# One constant, from a radius and from a wave

Two model ions, A and B, each of charge $Z=1$, represent no particular element. Each acts on an electron through $v(r)=-Z/r+f(r)$, in Hartree atomic units, where the core part $f$ is the short-ranged departure from a point charge. Its integral over all space is called $\alpha$. The curves follow from closed formulas for $f$ and for the Fourier transform $v(q^2)$ of the potential.

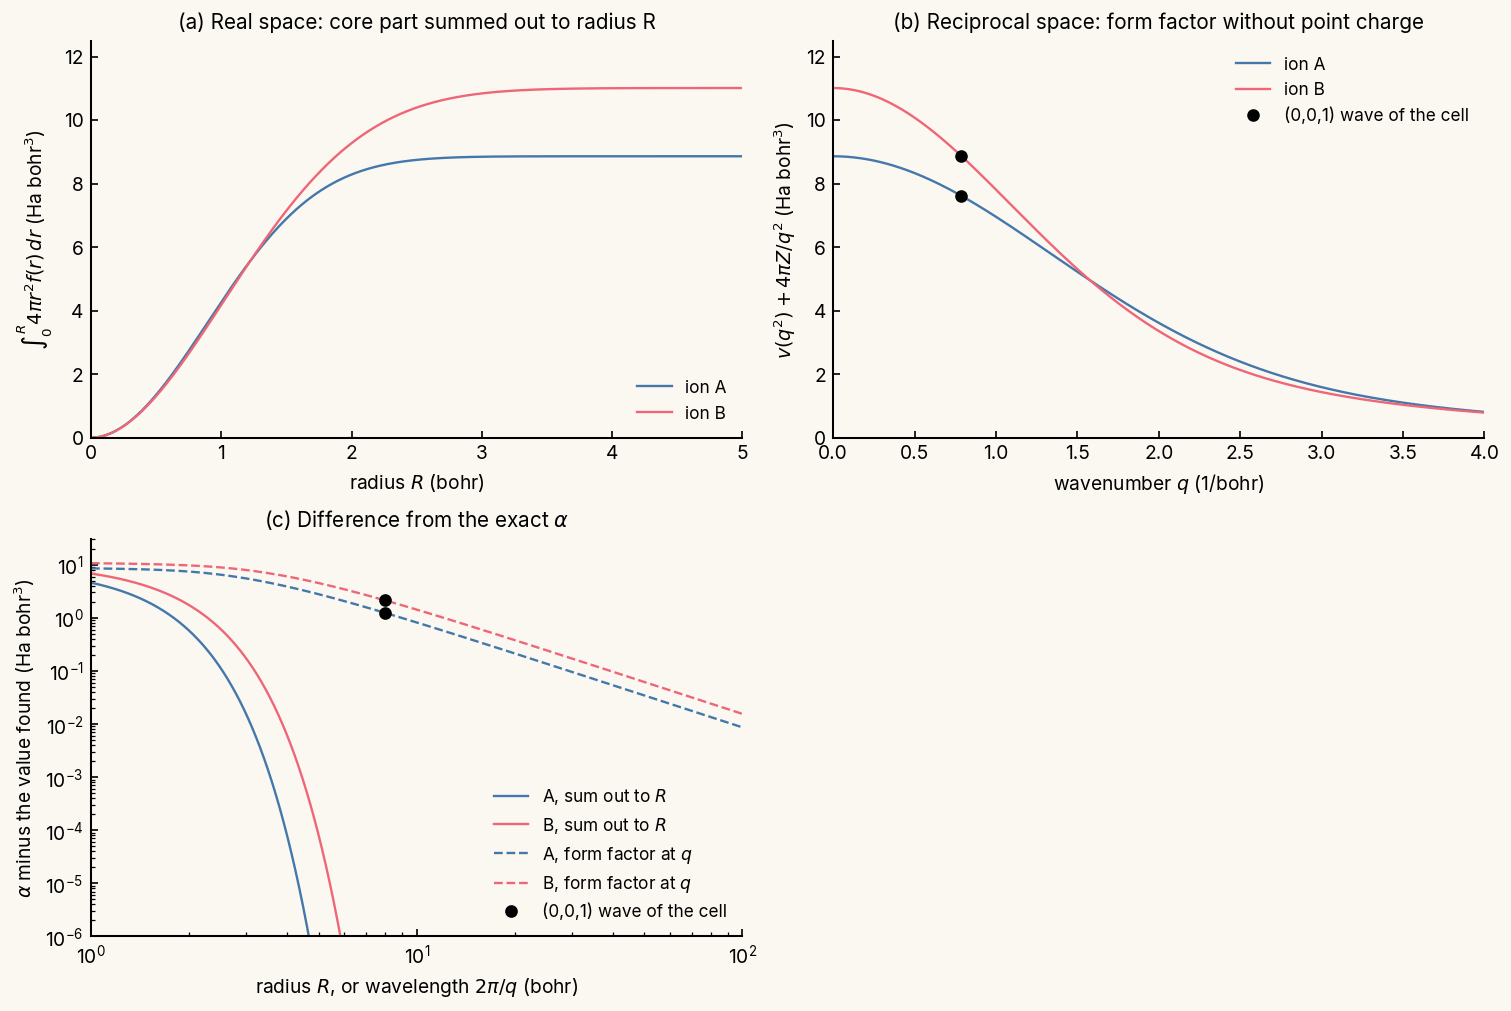

**1. Where does each of the two upper panels show $\alpha$?**

In (a), it is the height at which a curve levels off: a larger sphere finds no more core part to add. In (b), it is the height at which the curve of the same colour meets the left axis. Adding $4\pi Z/q^2$ removes the point charge, leaving

$$F(q)=\int f(r)\,\frac{\sin qr}{qr}\,d^3r .$$

As $q\to0$ the weight $\sin qr/(qr)$ becomes 1 everywhere, and the wave simply counts all of $f$. Compare the two heights for each colour: the far right of (a) matches the far left of (b).

**2. The black dots belong to the (0,0,1) wave of a 420 bohr³ cell that holds both ions and $N=2$ electrons. What pressure error would follow from using the dots in place of $\alpha$?**

The average electron density $N/\Omega$, with $\Omega$ the cell volume, meets the whole of each core part. This costs the energy $N(\alpha_A+\alpha_B)/\Omega$. Under compression $N$ and the $\alpha$'s stay fixed, so the pressure is $N(\alpha_A+\alpha_B)/\Omega^2$.

In (b), measure how far each dot lies below its curve's starting height. The two drops add up to about 3.4 Ha bohr³, so the pressure comes out too low by

$$\frac{2\times3.4}{420^2}\approx3.9\times10^{-5}\ \text{Ha/bohr}^3\approx1.1\ \text{GPa}.$$

The full term is 6.6 GPa, so about a sixth of it would be lost.

**3. How long a wave would give $\alpha_A$ to within $10^{-6}$ Ha bohr³?**

Follow the blue dashed line in (c). Its straight part falls by two decades for each decade of wavelength, because the first correction to $\sin qr/(qr)$ is $-(qr)^2/6$. At 100 bohr the error is still about 0.009 Ha bohr³. It must shrink 9000-fold, so the wavelength must grow by $\sqrt{9000}\approx95$, to nearly $10^4$ bohr.

Now find where the solid blue line reaches the bottom of the panel: a sphere of that radius does equally well. The sphere's error is only the part of $f$ left outside, and here that tail dies off like a Gaussian. The wave's error comes from its slight curvature across the core itself. A faster-decaying tail would not remove the inverse-square law, as long as $\int r^2f\,d^3r$ is not zero.

**4. Can the slow dashed lines tell how wide the core parts are, and does real space agree?**

Yes, to both. The curves in (a) only rise, so $f$ is nowhere negative and can serve as a weight for averaging $r^2$. With wavelength $\lambda=2\pi/q$, the correction from question 3 gives, for long waves,

$$\alpha-F\approx\frac{q^2}{6}\,\alpha\langle r^2\rangle
\quad\Rightarrow\quad
\langle r^2\rangle\approx\frac{3\lambda^2}{2\pi^2}\,\frac{\alpha-F}{\alpha}.$$

Read the dashed lines at $\lambda=100$ bohr and take each $\alpha$ from the left axis of (b). The root-mean-square radii come out near 1.2 bohr for A and 1.5 bohr for B. A wave some seventy times longer than the core has measured the core's size, through the small amount by which it misses $\alpha$.

Panel (a) gives the same radii separately. Cut each plateau height into four equal slices, so that each holds a quarter of the core part, and read the radius at which the curve passes the middle of each slice. For A these are about 0.45, 0.85, 1.22 and 1.75 bohr; for B, 0.51, 0.99, 1.45 and 2.12 bohr. Their root mean squares are 1.17 and 1.40 bohr, within 5% of the wave's answers, and slightly low because so few slices undercount the far tail.

B therefore has more core part in total and also spreads it farther out, which is why its curve in (b) starts higher and at first falls more steeply.